\section*{Input match and noise factor of the inductively degenerated amplifier}

\subsection*{Result}

A common-source MOSFET has an inductor $L_g$ in series with its gate and an inductor $L_s$ between its source terminal and ground. The signal source has the real resistance $R_s$. The series resistance $R_l$ of the gate inductor and the gate resistance $R_g$ of the transistor add up to
\begin{equation}
R = R_l + R_g .
\end{equation}
With $\omega_T = g_m/C_{gs}$ and $s=j\omega$, the input impedance is
\begin{equation}
Z_{\mathrm{in}} = R + s(L_g+L_s) + \frac{1}{sC_{gs}} + \omega_T L_s .
\label{eq:zin}
\end{equation}
It equals $R_s$ at the angular frequency $\omega_0$ if
\begin{equation}
\omega_0^2 (L_g+L_s) C_{gs} = 1, \qquad \omega_T L_s = R_s - R ,
\label{eq:match}
\end{equation}
which requires $R<R_s$ for a positive $L_s$. At this resonance the noise factor is
\begin{equation}
F = 1 + \frac{R}{R_s} + \gamma g_{d0} R_s \left(\frac{\omega_0}{\omega_T}\right)^2 \left(1+\frac{R}{R_s}\right)^2 .
\label{eq:F}
\end{equation}
If both $R/R_s$ and the channel term are small, then to first order in these two quantities
\begin{equation}
F \simeq 1 + \frac{R_l+R_g}{R_s} + \gamma g_{d0} R_s \left(\frac{\omega_0}{\omega_T}\right)^2 ,
\label{eq:Fsmall}
\end{equation}
and the match condition becomes $\omega_T L_s = R_s$ in the limit $R/R_s\to 0$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The transistor is linear for small signals. It consists of the capacitance $C_{gs}$ between gate and source and the controlled current $g_m V_{gs}$ from drain to source. The gate--drain capacitance, the output conductance, the body transconductance and all other device capacitances are set to zero.
\item The inductors are uncoupled, and $L_s$ is lossless. The resistances $R_l$ and $R_g$ are in series with the gate.
\item The channel noise is a current $I_n$ from drain to source, in parallel with the controlled current. Its one-sided spectral density is $4k_BT_0\gamma g_{d0}$, where $g_{d0}$ is the channel conductance at zero drain--source voltage and $\gamma$ is a dimensionless coefficient. Induced gate noise is set to zero.
\item $R_s$, $R_l$ and $R_g$ are at the reference temperature $T_0$. Each has a series noise voltage with the one-sided spectral density $4k_BT_0$ times its resistance. All noise sources are mutually uncorrelated.
\item $F$ is the total spectral density of the output noise divided by the part due to $R_s$. The output is the drain current $I_d$, and noise from the load is excluded.
\end{enumerate}

Phasors vary as $e^{j\omega t}$. The current $I$ flows into the gate, and $I_d$ flows into the drain. By premise 1 the drain voltage enters none of the equations for $I$ and $I_d$, so these currents do not depend on the load.

\subsection*{Proof}

\paragraph{Circuit equations.} Let $E$ be the sum of all voltage sources in series with the gate: the signal and the noise voltages of $R_s$, $R_l$ and $R_g$. The inductor $L_s$ carries $I+I_d$. Kirchhoff's voltage law around the gate loop gives
\begin{equation}
E = I\left(R_s+R+sL_g+\frac{1}{sC_{gs}}\right) + sL_s\,(I+I_d) .
\label{eq:loop}
\end{equation}
The gate current charges $C_{gs}$, so $V_{gs}=I/(sC_{gs})$, and the drain current is
\begin{equation}
I_d = g_mV_{gs}+I_n = \frac{\omega_T}{s}\,I + I_n .
\label{eq:id}
\end{equation}
Hence $sL_sI_d=\omega_TL_sI+sL_sI_n$. The first part is a voltage in phase with $I$ and acts as a resistance $\omega_TL_s$. Define the reactance
\begin{equation}
X = \omega(L_g+L_s)-\frac{1}{\omega C_{gs}}
\end{equation}
and the total loop impedance
\begin{equation}
D = R_s+R+\omega_TL_s+jX .
\end{equation}
Equation \eqref{eq:loop} then reads
\begin{equation}
E - sL_sI_n = D\,I .
\label{eq:loop2}
\end{equation}

\paragraph{Input impedance.} Set all noise sources to zero, so that $E$ is the signal voltage. The voltage at the amplifier input is $E-R_sI$, and \eqref{eq:loop2} gives
\begin{equation}
Z_{\mathrm{in}} = \frac{E-R_sI}{I} = D-R_s = R+\omega_TL_s+jX ,
\end{equation}
which is \eqref{eq:zin}. Since $R_s$ is real, $Z_{\mathrm{in}}=R_s$ requires $X=0$ and $R+\omega_TL_s=R_s$. These are the two conditions in \eqref{eq:match}.

\paragraph{Transfer to the output.} Solve \eqref{eq:loop2} for $I$ and insert it into \eqref{eq:id}:
\begin{equation}
I_d = \frac{\omega_T}{s}\,\frac{E-sL_sI_n}{D}+I_n
    = \frac{\omega_T}{sD}\,E + \frac{D-\omega_TL_s}{D}\,I_n .
\end{equation}
With the definition of $D$ this becomes
\begin{equation}
I_d = \frac{\omega_T}{j\omega D}\,E + \frac{R_s+R+jX}{D}\,I_n .
\label{eq:transfer}
\end{equation}
The feedback through $L_s$ therefore changes the channel noise at the output as well as the signal. Under the match \eqref{eq:match}, $D=2R_s$, and the transconductance from the source voltage to the drain current has the magnitude
\begin{equation}
G_m = \frac{\omega_T}{2\omega_0R_s} .
\label{eq:gm}
\end{equation}

\paragraph{Noise factor.} The noise voltages of $R_s$, $R_l$ and $R_g$ all enter through $E$ and share one transfer function. Because the sources are uncorrelated, their spectral densities add. The output density is
\begin{equation}
S_d = 4k_BT_0\left[\frac{\omega_T^2}{\omega^2|D|^2}(R_s+R)
+ \gamma g_{d0}\,\frac{(R_s+R)^2+X^2}{|D|^2}\right].
\end{equation}
The part due to $R_s$ is $4k_BT_0R_s\,\omega_T^2/(\omega^2|D|^2)$. In the quotient both $4k_BT_0$ and $|D|^2$ cancel:
\begin{equation}
F(\omega) = 1+\frac{R}{R_s}
+\frac{\gamma g_{d0}}{R_s}\left(\frac{\omega}{\omega_T}\right)^2
\left[(R_s+R)^2+X^2\right].
\label{eq:Fw}
\end{equation}
The division is permitted because the real part of $D$ is positive. Setting $\omega=\omega_0$ and $X=0$, and taking $R_s^2$ out of the bracket, gives \eqref{eq:F}.

\paragraph{Consequences.} In \eqref{eq:Fw} the inductors enter through $X$ alone, and $X^2\ge 0$. At a fixed frequency and with all other elements fixed, the value of $L_g$ that produces resonance therefore minimizes $F$. At resonance $F$ does not contain $L_s$, so $L_s$ can set the input resistance without changing the noise factor, provided that $L_g$ is readjusted to keep $L_g+L_s$ constant and $R_l$ stays the same.

\paragraph{Small losses.} Write $r=R/R_s$ and $N=\gamma g_{d0}R_s(\omega_0/\omega_T)^2$. Expanding the square in \eqref{eq:F} gives
\begin{equation}
F = 1+r+N+N(2r+r^2) .
\end{equation}
The last term is a product of small quantities and is dropped at first order, which yields \eqref{eq:Fsmall}. If $L_s$ is chosen by $\omega_TL_s=R_s$ although $R$ is nonzero, then $Z_{\mathrm{in}}=R_s+R$ at resonance, and the reflection coefficient is
\begin{equation}
\Gamma = \frac{Z_{\mathrm{in}}-R_s}{Z_{\mathrm{in}}+R_s} = \frac{R}{2R_s+R} .
\end{equation}
It vanishes with $R$. The noise factor is still \eqref{eq:F}, since that expression does not contain $L_s$.

\subsection*{Numerical illustration}

A model amplifier in a 28 nm CMOS process operates at 28 GHz from a source of 50 $\Omega$, with $T_0=$ 290 K. The assumed transistor parameters are $g_m=$ 50 mS, $C_{gs}=$ 40 fF, $g_{d0}=$ 60 mS and $\gamma=$ 1.2. The assumed series resistances are $R_l=$ 7 $\Omega$ and $R_g=$ 3 $\Omega$.

The ratio $g_m/C_{gs}$ gives $\omega_T/2\pi=$ 199 GHz. The conditions \eqref{eq:match} give $L_s=$ 0.0320 nH and $L_g=$ 0.776 nH, and by \eqref{eq:gm} the matched transconductance is 71.1 mS.

In \eqref{eq:F} the series losses contribute 0.200 and the channel contributes 0.103, so the losses are the larger contribution in this model. The noise factor is $F=$ 1.303, which corresponds to a noise figure $10\log_{10}F$ of 1.15 dB. The first-order expression \eqref{eq:Fsmall} gives 1.271, or 1.04 dB; the difference in $F$ is the dropped term $N(2r+r^2)=$ 0.0314.

The two curves of the noise factor against frequency touch at 28 GHz, and everywhere else the amplifier with fixed $L_g$ lies above the one whose $L_g$ is retuned to resonance at each frequency. Both follow from \eqref{eq:Fw} with the transistor parameters, $R_s$, $R_l$, $R_g$ and $L_s$ held at the values above. With $L_g$ fixed, the minimum over frequency lies slightly below $\omega_0/2\pi$, because the channel term also carries the factor $\omega^2$.

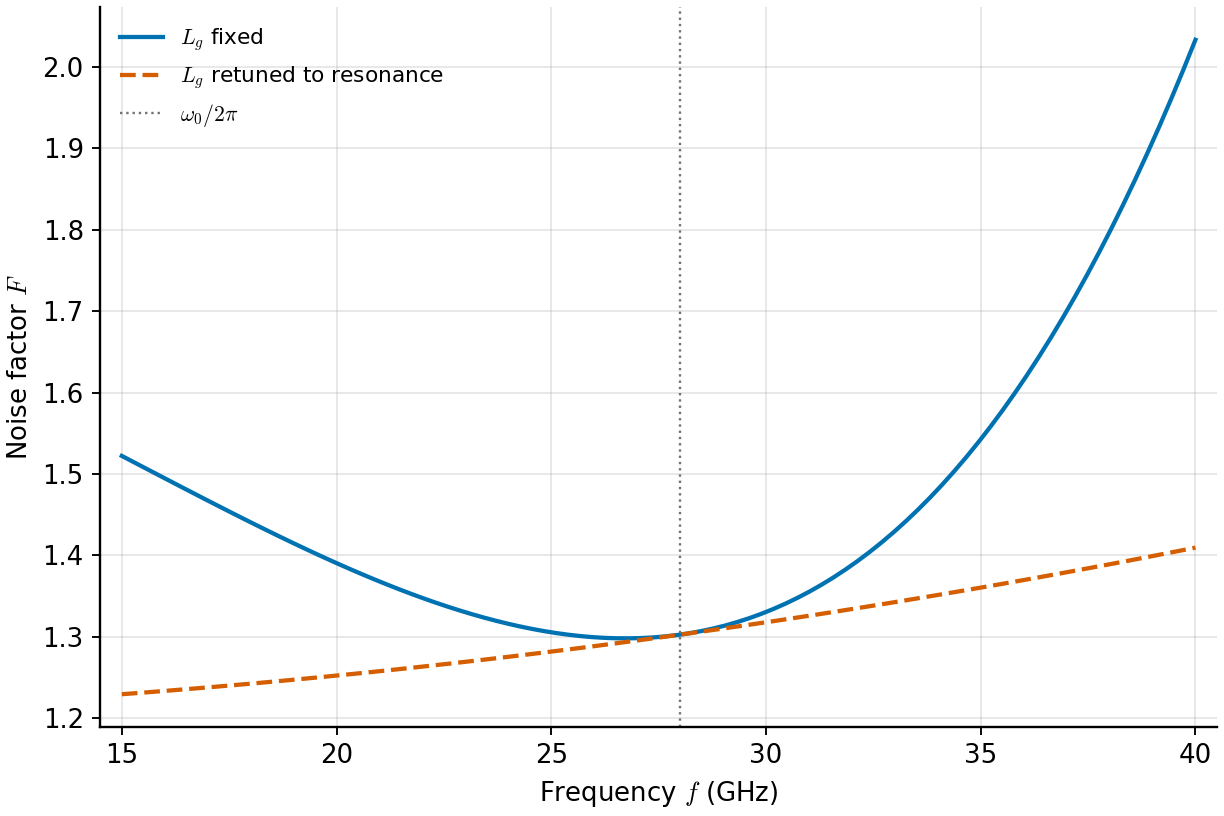

